# Resonant level in a quantum dot: which way, and how far, does the occupancy move?

I model a quantum dot by one spinless level without interactions, coupled to one lead in equilibrium. The lead's chemical potential is the zero of energy. The level energy is an assumed $\varepsilon=$ 0.2 meV, and the coupling gives it an assumed half width $\Delta=$ 0.1 meV, independent of energy. The temperature is 1 K.

For a sharp level at $a$ I know that the Matsubara sum of $1/(i\omega_m-a)$ gives the Fermi function $f(a)$. My level has a width, so I don't know what to put in for $a$. I would also like to predict what happens to the occupancy when I change one thing at a time:

1. heat the dot to 2 K, or cool it to 0.1 K;
2. double $\Delta$, or close the barrier until $\Delta\to0$;
3. halve $\varepsilon$ with the gate, or move the level to $-\varepsilon$.

Finally, why does the sum change sign when the odd frequencies are replaced by even ones?

---

## Short answer

The occupancy is

$$
n=\frac12-\frac1\pi\,\mathrm{Im}\,\psi\!\left(\frac12+\frac{\Delta+i\varepsilon}{2\pi k_BT}\right),
$$

where $\psi$ is the digamma function. It equals 0.2137 at your starting point. For a level above the chemical potential, heating and stronger coupling both raise $n$ towards 1/2. Lowering the level raises it too, and halving $\varepsilon$ does more than doubling either $T$ or $\Delta$. That ordering follows from a scaling argument before any number is computed.

## The sums, by residues

Write $\beta=1/(k_BT)$ and $f(z)=1/(e^{\beta z}+1)$. The frequencies are expressed as energies, $\omega_m=(2m+1)\pi k_BT$ with $m$ any integer. The Green's function is $G(\tau)=-\langle T_\tau c(\tau)c^\dagger(0)\rangle$, with $\tau$ an inverse energy, and

$$
G(\tau)=k_BT\sum_m e^{-i\omega_m\tau}G(i\omega_m),\qquad
n=G(0^-)=k_BT\sum_m e^{i\omega_m0^+}G(i\omega_m).
$$

Start with a sharp level at real $a$. The function $f$ has simple poles at $z=i\omega_m$. There the derivative of $e^{\beta z}+1$ is $-\beta$, so each residue is $-k_BT$. Take $0<\eta<\beta$ and integrate

$$
\frac{f(z)\,e^{\eta z}}{z-a}
$$

around the circles $|z|=R=2\pi Nk_BT$, which pass between the poles. On them $|f(z)e^{\eta z}|\le C e^{-\kappa|\mathrm{Re}\,z|}$, with $\kappa=\min(\eta,\beta-\eta)$ and $C$ independent of $N$. The integral is therefore bounded by

$$
\frac{CR}{R-|a|}\int_0^{2\pi}e^{-\kappa R|\cos\theta|}\,d\theta,
$$

which vanishes as $N\to\infty$. The residues must then add up to zero:

$$
f(a)e^{\eta a}-k_BT\sum_m\frac{e^{i\omega_m\eta}}{i\omega_m-a}=0 .
$$

Letting $\eta\to0^+$ gives the one-pole sum,

$$
k_BT\sum_m\frac{e^{i\omega_m0^+}}{i\omega_m-a}=f(a).
$$

For two different real poles, partial fractions give

$$
k_BT\sum_m\frac{1}{(i\omega_m-a)(i\omega_m-b)}=\frac{f(a)-f(b)}{a-b}.
$$

Here the terms fall off as $1/\omega_m^2$, so the sum converges absolutely and the limit $\eta\to0^+$ can be taken term by term.

Setting $b=-a$ and using $f(-a)=1-f(a)$ yields a form needed below:

$$
-2k_BT\sum_{m\ge0}\frac{a}{\omega_m^2+a^2}=f(a)-\frac12. \tag{1}
$$

## From a pole to a width

An energy-independent coupling gives

$$
G(i\omega_m)=\frac{1}{i\omega_m-\varepsilon+i\Delta\,\mathrm{sgn}\,\omega_m}.
$$

It is tempting to insert $a=\varepsilon-i\Delta$ into $f(a)$. But the expression for $\omega_m>0$ holds in the upper half-plane, while its pole lies in the lower one. The expression for $\omega_m<0$ has the opposite arrangement. Thus $G$ has a cut along the real axis and no pole at $\varepsilon-i\Delta$ in the region where that expression applies.

The cure is to write $G$ as a superposition of sharp levels:

$$
G(i\omega_m)=\int_{-\infty}^{\infty}\frac{A(x)\,dx}{i\omega_m-x},\qquad
A(x)=\frac1\pi\frac{\Delta}{(x-\varepsilon)^2+\Delta^2}.
$$

At fixed $\eta$ the symmetric partial sums over $m$ are bounded uniformly in $x$, so sum and integral may be interchanged. The one-pole result then applies to every $x$. Since $f(x)e^{\eta x}\le1$, the limit $\eta\to0^+$ may be taken under the integral:

$$
n=\int_{-\infty}^{\infty}A(x)f(x)\,dx. \tag{2}
$$

Now replace $f(x)$ by 1/2 plus the series (1). Its terms share one sign at given $x$ and their sum is bounded, so they can be integrated one by one. The result is $n=\tfrac12+2k_BT\sum_{m\ge0}\mathrm{Re}\,G(i\omega_m)$, or

$$
n=\frac12-2k_BT\sum_{m\ge0}\frac{\varepsilon}{(\omega_m+\Delta)^2+\varepsilon^2}. \tag{3}
$$

The digamma function satisfies, for real $u>0$ and real $v$,

$$
\mathrm{Im}\,\psi(u+iv)=\sum_{m\ge0}\frac{v}{(m+u)^2+v^2}.
$$

With $u=\tfrac12+\Delta/(2\pi k_BT)$ and $v=\varepsilon/(2\pi k_BT)$, the sum in (3) equals $\mathrm{Im}\,\psi(u+iv)/(2\pi k_BT)$. This gives the formula in the short answer.

## Signs, before any numbers

Take $\varepsilon>0$, as in your dot.

**Temperature.** The derivative $\partial f/\partial T=\dfrac{x}{k_BT^2}f(1-f)$ is odd in $x$ and positive for $x>0$. From (2),

$$
\frac{\partial n}{\partial T}=\int_0^\infty\left[A(x)-A(-x)\right]\frac{\partial f}{\partial T}\,dx>0,
$$

because the level has more spectral weight at $x$ than at $-x$. Heating fills the part above the chemical potential by more than it empties the part below. Cooling does the reverse.

**Coupling.** Every term of (3) shrinks in magnitude when $\Delta$ grows. Hence $n$ rises towards 1/2. A wider level puts more of its weight below the chemical potential.

**Level energy.** Shifting the variable in (2) turns $n$ into an average of $f(\varepsilon+y)$ over a fixed Lorentzian in $y$. Since $f$ decreases, $n$ rises when the level is lowered.

**Which change is largest?** The formula contains the ratios $\varepsilon/T$ and $\Delta/T$ alone. Multiplying all three parameters by the same factor leaves $n$ unchanged, so

$$
n(\varepsilon/2,\Delta,T)=n(\varepsilon,2\Delta,2T).
$$

Halving $\varepsilon$ is equivalent to doubling both $T$ and $\Delta$. Each of those doublings raises $n$, so halving $\varepsilon$ must beat either one alone.

No such argument ranks the two doublings against each other. For $T\to0$ at fixed $\Delta$, doubling $T$ has a vanishing effect, while doubling $\Delta$ has a finite one. For $\Delta\to0$ at fixed $T$, the roles are exchanged. Your starting point lies between these limits, so the calculation has to decide.

## Two floors

Cooling and closing the barrier both lower $n$, but towards different values.

For $T\to0$ the argument of $\psi$ becomes large. With $w=(\Delta+i\varepsilon)/(2\pi k_BT)$, the expansion $\psi(\tfrac12+w)=\ln w+1/(24w^2)+O(w^{-4})$ gives

$$
n=\frac12-\frac1\pi\arctan\frac{\varepsilon}{\Delta}
+\frac{\pi}{3}\,\frac{(k_BT)^2\,\varepsilon\Delta}{(\varepsilon^2+\Delta^2)^2}+O(T^4). \tag{4}
$$

The first two terms form the cold floor, 0.1476. It is the part of the Lorentzian below the chemical potential. Cooling from 1 K can therefore lower your occupancy by at most 0.0661.

For $\Delta\to0$ at fixed $T$, the identity $\mathrm{Im}\,\psi(\tfrac12+iv)=\tfrac{\pi}{2}\tanh\pi v$ returns the sharp-level value $n=f(\varepsilon)$. At 1 K this second floor is 0.0894. It lies below the cold floor, so closing the barrier empties your dot further than cooling can. This limit assumes that the dot stays in equilibrium with the lead while the barrier closes.

## Sizes

Here are the values from the digamma formula, with one change made at a time from the starting point:

| Change | Predicted sign | New $n$ | Change in $n$ |
|---|---|---|---|
| none | – | 0.2137 | – |
| $T$ to 2 K | up | 0.2969 | +0.0832 |
| $T$ to 0.1 K | down | 0.1482 | -0.0655 |
| $\Delta$ to 0.20 meV | up | 0.2873 | +0.0736 |
| $\Delta\to0$ | down | 0.0894 | -0.1243 |
| $\varepsilon$ to 0.10 meV | up | 0.3362 | +0.1225 |
| $\varepsilon$ to $-$0.2 meV | up | 0.7863 | +0.5725 |

The signs agree with the reasoning, and halving $\varepsilon$ beats both doublings. Between the doublings, temperature wins at this starting point.

On cooling, the occupancy for $\Delta\to0$ falls to zero, while the three curves with a finite width flatten towards their cold floors. The curves show $n$ against $T$ for your $\varepsilon=$ 0.2 meV and $\Delta=$ 0.1 meV, and with one of these two changed while the other is held fixed. Halving $\varepsilon$ and doubling $\Delta$ share a cold floor, because they give the same $\varepsilon/\Delta$, but on heating the halved $\varepsilon$ gives the higher occupancy.

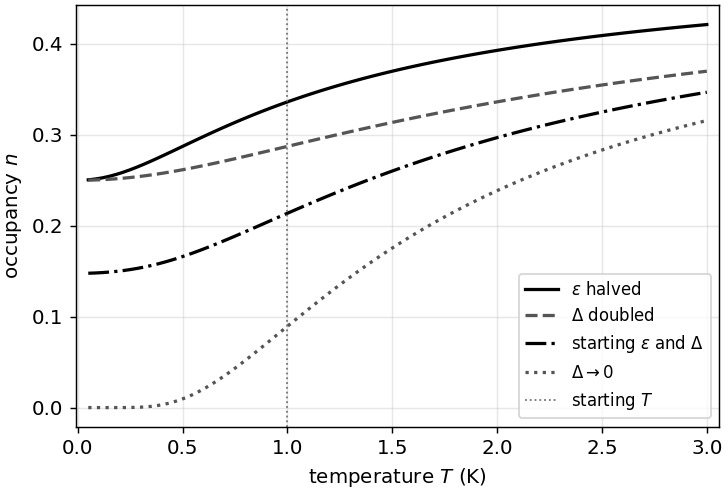

At 0.1 K the occupancy sits 6.30 × 10⁻⁴ above the cold floor. The quadratic term in (4) predicts 6.22 × 10⁻⁴. Further cooling can remove no more than this remainder.

## Why the width reduces the effect of halving $\varepsilon$ here

The two-pole sum describes a finite gate shift. Let $G_0$ and $G_1$ belong to level energies $\varepsilon_0$ and $\varepsilon_1$ at the same $\Delta$. Their inverses differ by the shift, so

$$
G_1-G_0=(\varepsilon_1-\varepsilon_0)\,G_1G_0,
\qquad
n_1-n_0=(\varepsilon_1-\varepsilon_0)\,k_BT\sum_mG_1(i\omega_m)G_0(i\omega_m).
$$

For $\Delta\to0$ the last sum is the two-pole sum, and the response is $f(\varepsilon_1)-f(\varepsilon_0)$. Halving $\varepsilon$ would then raise the occupancy by 0.1492. With your width the rise is 0.1225, which is smaller. The Lorentzian averages the difference of Fermi functions over energies at which the shift changes $f$ by different amounts, and for your parameters that average is lower than the value at the centre.

## Small changes

For small changes, slopes are more convenient. Differentiating the digamma formula with $w=(\Delta+i\varepsilon)/(2\pi k_BT)$ gives

$$
\begin{aligned}
T\frac{\partial n}{\partial T}&=\frac1\pi\,\mathrm{Im}\!\left[w\,\psi'(\tfrac12+w)\right],\\
\Delta\frac{\partial n}{\partial\Delta}&=-\frac1\pi\,\mathrm{Re}\,w\;\mathrm{Im}\,\psi'(\tfrac12+w),\\
\varepsilon\frac{\partial n}{\partial\varepsilon}&=-\frac1\pi\,\mathrm{Im}\,w\;\mathrm{Re}\,\psi'(\tfrac12+w).
\end{aligned}
$$

At your starting point they are 0.100, 0.0937 and −0.194, in this order. They add up to zero, which is the scaling rule in differential form. The first two are positive, so the third has the largest magnitude.

As an example, heat the dot from 1 K to 1.05 K. The slope predicts a rise of 0.00502, and the full formula gives 0.00500.

## If the level lies below the chemical potential

Replacing $\varepsilon$ by $-\varepsilon$ changes the sign of the imaginary part of $\psi$, so

$$
n(-\varepsilon,\Delta,T)=1-n(\varepsilon,\Delta,T).
$$

The effects of $T$ and $\Delta$ then reverse. With the level at $-$0.2 meV, heating to 2 K lowers the occupancy by 0.0832, the same amount by which it rose before. At $\varepsilon=0$ the occupancy is 1/2, and neither temperature nor coupling moves it.

## Why even frequencies bring a minus sign

For bosons the frequencies are $\nu_m=2m\pi k_BT$. The function with poles there is $n_B(z)=1/(e^{\beta z}-1)$. At $z=i\nu_m$ the derivative of its denominator is $+\beta$, so each residue is $+k_BT$ instead of $-k_BT$. The same argument, on circles of radius $(2N+1)\pi k_BT$ and for real non-zero $a\neq b$, gives

$$
k_BT\sum_m\frac{e^{i\nu_m0^+}}{i\nu_m-a}=-n_B(a),
\qquad
k_BT\sum_m\frac{1}{(i\nu_m-a)(i\nu_m-b)}=-\frac{n_B(a)-n_B(b)}{a-b}.
$$

The sign does not make the occupancy negative. With $G(\tau)=-\langle T_\tau b(\tau)b^\dagger(0)\rangle$, reordering two boson operators brings no sign, so $G(0^-)=-\langle b^\dagger b\rangle$. The two minus signs cancel and $\langle b^\dagger b\rangle=n_B(a)$ for $a>0$.

For a sharp mode at your $\varepsilon$ and 1 K, going from odd to even frequencies changes the sum from 0.0894 to -0.1089. Its magnitude grows because

$$
n_B(\varepsilon)-f(\varepsilon)=2n_B(2\varepsilon)>0\qquad(\varepsilon>0).
$$